# Flux at fixed total energy in an InGaAs resistor: solution key

## Question

A model n-type InGaAs resistor of length $L$ = 40000 nm lies between a source at $x=0$ and a drain at $x=L$. Its gallium fraction is $y$ = 0.5, its temperature is 300 K, and the drain is biased at $V$ = 0.04 V relative to the source. Electrons scatter from alloy disorder alone. The conduction band edge falls linearly,

$$E_c(x)=-qV\,\frac{x}{L},\qquad q>0 .$$

The assumed model parameters are:

- effective mass $m$ = 0.05 $m_e$
- alloy potential $U$ = 1 eV
- volume per cation site $\Omega$ = 0.05 nm³
- source Fermi level $\mu_S$ = 30 meV, measured from the band edge at the source

Predict how the particle flux per unit total energy, $J(H)$, responds at $H_a$ = 10 meV and $H_b$ = 100 meV, and how the total current density $j$ responds. Make one change at a time:

- **(a)** The length becomes 80000 nm at the same bias.
- **(b)** The effective mass becomes 0.06 $m_e$.
- **(c)** The gallium fraction becomes 0.2 in one half of the resistor, first the source half, then the drain half.
- **(d)** The band edge is raised by $\Delta$ = 15 meV for $|x-L/2|<L/4$.
- **(e)** The bias becomes 0.08 V.
- **(f)** The temperature becomes 400 K.

All parameters not named in a change keep their values, including $\mu_S$. In (c) this includes $U$, $\Omega$, $m$ and $E_c(x)$.

## The result to be used

**Conventions.** The total energy is $H=E_c(x)+\varepsilon$, with $\varepsilon=mv^2/2$ and $v=\hbar k/m$. The density of states $g$ is per volume and energy and counts both spins. Positive $J$ runs from source to drain. The contacts fix the isotropic part of the distribution to Fermi functions $f_S(H)$ and $f_D(H)$, with Fermi levels $\mu_S$ and $\mu_D=\mu_S-qV$.

**Flux.** The steady distribution is expanded to first order, $f=f_0(x,H)+f_1(x,H)\cos\theta$. Isotropic elastic scattering gives the collision term $-(f-f_0)/\tau$. The part of the Boltzmann equation proportional to $\cos\theta$ is

$$v\,\frac{\partial f_0}{\partial x}\bigg|_H=-\frac{f_1}{\tau}.$$

The angular average of $v\cos\theta\,f$ is $vf_1/3$, so

$$J(H)=\frac{g v f_1}{3}=-\frac{g v^2\tau}{3}\,\frac{\partial f_0}{\partial x}\bigg|_H .$$

The angular average of the Boltzmann equation, multiplied by $g$, is $\partial J/\partial x=0$ at fixed $H$, because elastic scattering does not change the number of electrons at that energy. Dividing by $gv^2\tau/3$ and integrating from source to drain gives

$$J(H)=\frac{f_S(H)-f_D(H)}{\displaystyle\int_0^L\frac{3\,dx}{g v^2\tau}},\qquad H>E_c(x)\ \text{throughout}.$$

The numerator is the drive. The denominator is a sum of resistances in series, one for each slice $dx$.

**Alloy scattering.** Each cation site is occupied independently, by gallium with probability $y$. Its potential deviates from the mean by $U\Omega(s-y)\,\delta(\mathbf r-\mathbf r_i)$, where $s=1$ for gallium and $s=0$ for indium. The variance of $s$ is $y(1-y)$, and there are $1/\Omega$ sites per volume. Scattering conserves spin, so the golden rule contains $g/2$:

$$\frac1\tau=\frac{2\pi}{\hbar}\,U^2\Omega\,y(1-y)\,\frac g2
\quad\Rightarrow\quad
g\tau=\frac{\hbar}{\pi U^2\Omega\,y(1-y)}\equiv K .$$

The product $g\tau$ depends on neither energy nor mass. With $v^2=2\varepsilon/m$,

$$J(H)=\frac{B\,[f_S(H)-f_D(H)]}{A(H)},\qquad B=\frac{2}{3}\,\frac{K}{m},\qquad A(H)=\int_0^L\frac{dx}{H-E_c(x)} .$$

A slice therefore has a resistance proportional to $m\,y(1-y)/\varepsilon$. This proportionality supplies most of the reasoning below.

## Base state

For the linear band edge,

$$A(H)=\frac{L}{qV}\ln\!\left(1+\frac{qV}{H}\right),\qquad H>0 .$$

The fluxes are

- $J(H_a)$ = 9.00 × 10²⁰ cm⁻² s⁻¹ meV⁻¹
- $J(H_b)$ = 5.67 × 10²⁰ cm⁻² s⁻¹ meV⁻¹

As a check at $H_a$, divide the resistor into 20 equal cells and evaluate each cell's conductance at its midpoint. Solving the resulting linear equations for $f_0$ gives a flux that differs from the formula by 0.099 percent.

Electrons with $H<0$ meet a turning point, where $gv$ vanishes. Their constant flux is therefore zero, and the magnitude of the current density is

$$j=q\int_0^\infty J(H)\,dH .$$

Numerically, the integral is cut at 60 $k_BT$, with $T$ the base temperature. The result is $j$ = 2.14 × 10⁴ A/cm².

The mean free path $\lambda=v\tau=\pi\hbar^4/[m^2U^2\Omega y(1-y)]$ is 584 nm at every energy. Since $f_1=\lambda J/(B\varepsilon)$, $\varepsilon\ge H$ and $f_0\ge f_D$,

$$\frac{f_1}{f_0}\le\frac{\lambda\,(f_S-f_D)}{f_D\,H\,A(H)} .$$

This bound is below one half at $H_a$ and $H_b$, for the base bias and for the bias in (e). The first-order distribution is therefore positive in all four cases.

Below, $R$ denotes the changed value divided by the base value.

## (a) Longer resistor

**Reasoning.** The same voltage is spread over a longer distance. Each kinetic energy in the original profile occurs again, over a proportionally longer slice. The resistance grows in proportion to $L$, while the drive is unchanged. The flux must fall by the same factor at every energy.

**Calculation.** Substituting $x=L\xi$ gives

$$A(H)=L\int_0^1\frac{d\xi}{H+qV\xi},\qquad R=\frac{L}{L'} .$$

Thus $R$ = 0.500 for $J(H_a)$, $J(H_b)$ and $j$.

## (b) Heavier electrons

**Reasoning.** A larger mass raises the density of states, which provides more carriers at a given energy. It also provides more final states for scattering, so $\tau$ falls by the same factor. These two effects cancel in $g\tau$. The remaining effect is the lower squared speed at a given kinetic energy, so the flux falls as $1/m$.

**Calculation.** The density of states changes by the factor $(m'/m)^{3/2}$ = 1.31, and $\tau$ changes by the inverse, 0.761. Their product is unity. Hence

$$R=\frac{m}{m'},$$

which is 0.833 at every energy and for $j$. The occupations $f_S$ and $f_D$ are unchanged because the Fermi levels are held fixed.

## (c) Less disorder in one half

**Reasoning.** Moving $y$ away from one half lowers $y(1-y)$. The treated half loses resistance and the flux rises. Position matters because electrons gain kinetic energy towards the drain, and a slice has resistance proportional to $1/\varepsilon$. The source half carries more than half of the total resistance, so treating it must give the larger gain.

Let $r=y'(1-y')/[y(1-y)]$, which is 0.640. If a half carries the share $w$ of the original resistance, the new resistance is $1-w+rw$ times the old one:

$$R=\frac{1}{1-(1-r)w} .$$

For the source half, $1/2<w<1$. Its gain lies between $2/(1+r)$ = 1.22 and $1/r$ = 1.56. For the drain half, $0<w<1/2$, and the gain lies between 1 and 1.22. The same limits apply to $j$, since they hold for every contributing energy.

**Calculation.** The source share is

$$w_S(H)=\frac{\ln[(H+qV/2)/H]}{\ln(1+qV/H)},\qquad w_D=1-w_S .$$

| Quantity | $H_a$ | $H_b$ |
|---|---:|---:|
| $w_S$ | 0.683 | 0.542 |
| $R$, source half treated | 1.33 | 1.24 |
| $R$, drain half treated | 1.13 | 1.20 |

The two positions differ more at $H_a$, where the applied voltage changes the kinetic energy by a larger ratio. Integration over $H$ gives $R_j$ = 1.27 for the source half and 1.18 for the drain half.

## (d) Raised band edge in the middle

**Reasoning.** Within the raised section, an electron of fixed $H$ has kinetic energy $\varepsilon-\Delta$ instead of $\varepsilon$. The local resistance grows by the factor $\varepsilon/(\varepsilon-\Delta)$. The flux falls, and this factor is larger for slower electrons. The reduction should therefore be stronger at $H_a$.

The highest point of the raised section is at $x=L/4$, with energy $\Delta-qV/4$ = 5 meV. Both chosen energies exceed it. Below this energy the flux vanishes, which removes a further part of the current.

**Calculation.** Each step is the limit of a ramp whose width tends to zero. At an energy above the whole profile, the ramp's resistance then tends to zero, so $f_0$ is continuous across the step. The new integral has three parts:

$$A'=\frac{L}{qV}\left[
\ln\frac{H+qV/4}{H}
+\ln\frac{H-\Delta+3qV/4}{H-\Delta+qV/4}
+\ln\frac{H+qV}{H+3qV/4}\right].$$

With $R=A/A'$, the results are 0.637 at $H_a$ and 0.933 at $H_b$. Integrating from the highest band edge upwards gives $R_j$ = 0.846.

## (e) Higher bias

**Reasoning.** Two effects have the same sign. The drain Fermi level falls, so $f_D$ decreases and the drive grows. The band edge also falls more steeply, so electrons are faster along the resistor and its resistance at fixed $H$ decreases. The flux must rise at every $H>0$.

For a doubled bias $V'$ and $z=qV/H$, the resistance effect contributes

$$\frac{A(V)}{A(V')}=\frac{2\ln(1+z)}{\ln(1+2z)} .$$

This factor lies between 1 and 2, because $1+z<1+2z<(1+z)^2$. At $H_b$, which lies above $\mu_S$, the Fermi function is convex over the relevant range, so the drive less than doubles. The product of the two effects must be calculated.

**Calculation.**

| Factor | $H_a$ | $H_b$ |
|---|---:|---:|
| Drive, $[f_S-f_D(V')]/[f_S-f_D(V)]$ | 1.61 | 1.23 |
| Resistance, $A(V)/A(V')$ | 1.46 | 1.14 |
| Product $R$ | 2.36 | 1.40 |

Doubling the bias more than doubles the flux at $H_a$ and less than doubles it at $H_b$. After integration, $R_j$ = 1.68: the current also less than doubles.

## (f) Higher temperature

**Reasoning.** Neither $K$ nor $A(H)$ contains the temperature, so the entire effect comes from the drive. The energy $H_a$ lies between $\mu_D$ = −10 meV and $\mu_S$. Heating lowers $f_S$ there and raises $f_D$, so $J(H_a)$ falls. The energy $H_b$ lies above both Fermi levels. Both occupations rise, and their difference decides the sign.

The small-bias limit predicts the response of the current. In that limit $A\to L/H$ and $f_S-f_D\to-qV\,\partial f_S/\partial H$. Integration by parts gives

$$j\to\frac{q^2VB}{L}\int_0^\infty f_S\,dH
=\frac{q^2VB}{L}\,k_BT\ln\!\left(1+e^{\mu_S/k_BT}\right).$$

Put $\eta=\mu_S/k_BT>0$. The temperature derivative of the last factor $k_BT\ln(1+e^\eta)$ is

$$k_B\left[\ln(1+e^\eta)-\frac{\eta}{1+e^{-\eta}}\right]>0,$$

because the logarithm exceeds $\eta$ and the fraction is smaller than $\eta$. The small-bias current therefore rises, by the factor 1.14.

**Calculation.** At the stated bias,

$$R(H)=\frac{[f_S-f_D]_{T'}}{[f_S-f_D]_T} .$$

This is 0.766 at $H_a$ and 1.58 at $H_b$: the flux falls at the lower energy and rises at the higher one. The integrated result is $R_j$ = 1.16, with the sign predicted by the small-bias limit.

## Answers

| Change | $R$ at $H_a$ | $R$ at $H_b$ | $R_j$ |
|---|---:|---:|---:|
| (a) Longer resistor | 0.500 | 0.500 | 0.500 |
| (b) Heavier electrons | 0.833 | 0.833 | 0.833 |
| (c) Less disorder, source half | 1.33 | 1.24 | 1.27 |
| (c) Less disorder, drain half | 1.13 | 1.20 | 1.18 |
| (d) Raised middle section | 0.637 | 0.933 | 0.846 |
| (e) Doubled bias | 2.36 | 1.40 | 1.68 |
| (f) Higher temperature | 0.766 | 1.58 | 1.16 |

A value above 1 means an increase. These factors belong to the model resistor with the stated band profiles and contact occupations.

The flux after each of the changes (c) to (f) is compared with the base flux at the same total energy, as the ratio $R$; apart from the one change, all parameters keep their base values, including $V$ = 0.04 V and $T$ = 300 K. Only the curve for the higher temperature crosses 1, between $H_a$ and $H_b$. The other curves stay on one side of 1, and the two for the treated halves approach each other as the energy rises.

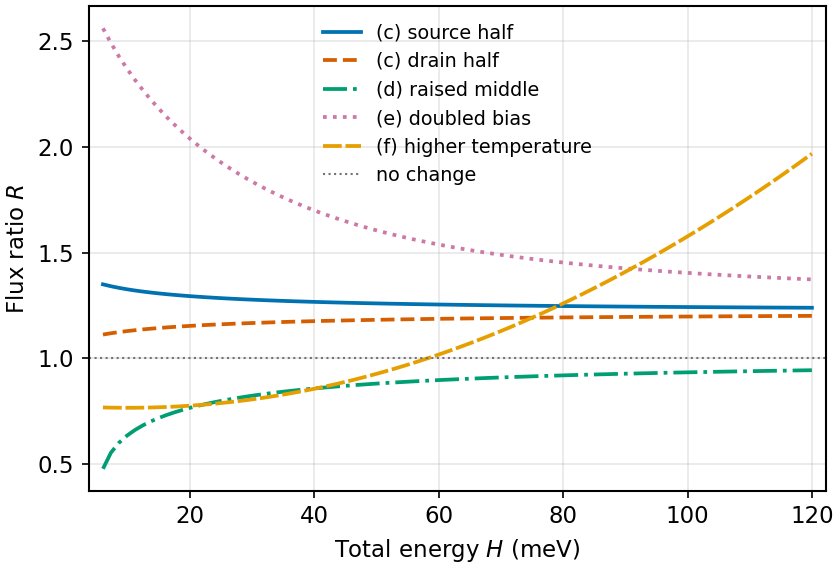

